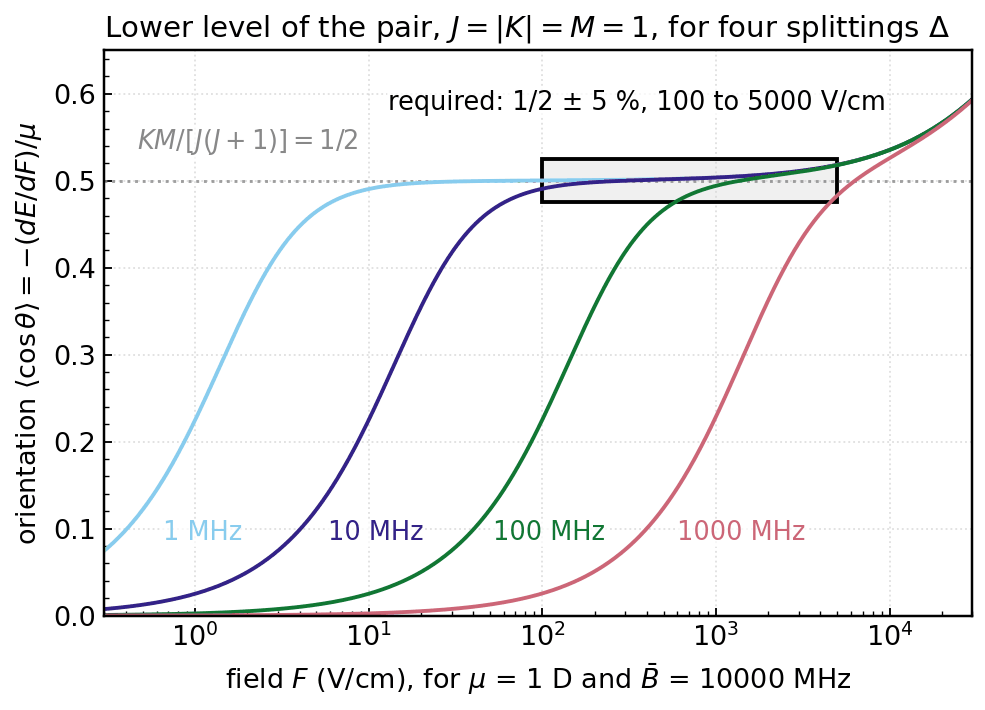

The curves come from diagonalizing a model rigid, slightly asymmetric top. Its dipole $\mu$ lies along the near-symmetry axis, at angle $\theta$ to the field $F$. $\Delta$ is the zero-field splitting of two opposite-parity levels, and $\bar B$ is the rotational constant that spaces the $J$ levels.

**1. Which of the four splittings meet the requirement?**

A suitable curve must enter the box through its left side and leave through its right. The two blue curves do. Green comes in through the floor, so its orientation is too weak at the low-field end; salmon only clips the lower right corner.

**2. What is the largest splitting you could accept?**

The field must overcome $\Delta$ to mix the two parities, so the rising part of each curve depends on $\mu F/\Delta$. Read the field $F_g$ at which green crosses the box's floor. To move that crossing to 100 V/cm, scale the splitting:

$$\Delta_{\max}\approx100\ \text{MHz}\times\frac{100\ \text{V/cm}}{F_g}\approx17\ \text{MHz}.$$

**3. The upper limit is raised to 10 000 V/cm. Would a smaller $\Delta$ help?**

No. The blue curves have already merged when they pass 0.525. This rise comes from mixing with $J=2$, controlled by $\mu F/\bar B$. Extend the box's top edge to the right until it meets the merged curves; dividing 10 000 V/cm by that field gives the factor by which $\bar B$ must grow. It is about 1.5, so choose $\bar B\gtrsim15\,000$ MHz.

**4. For the original box, can a larger dipole rescue a top with $\Delta=100$ MHz?**

Not alone. Changing $\mu$ slides the whole green curve sideways on the logarithmic axis. Green stays within the tolerance over only about a twelvefold range of field, while the box spans a factor of 50. A dipole near 6 D fixes the low-field end, but $\bar B$ must then also rise more than fourfold to hold the high-field end.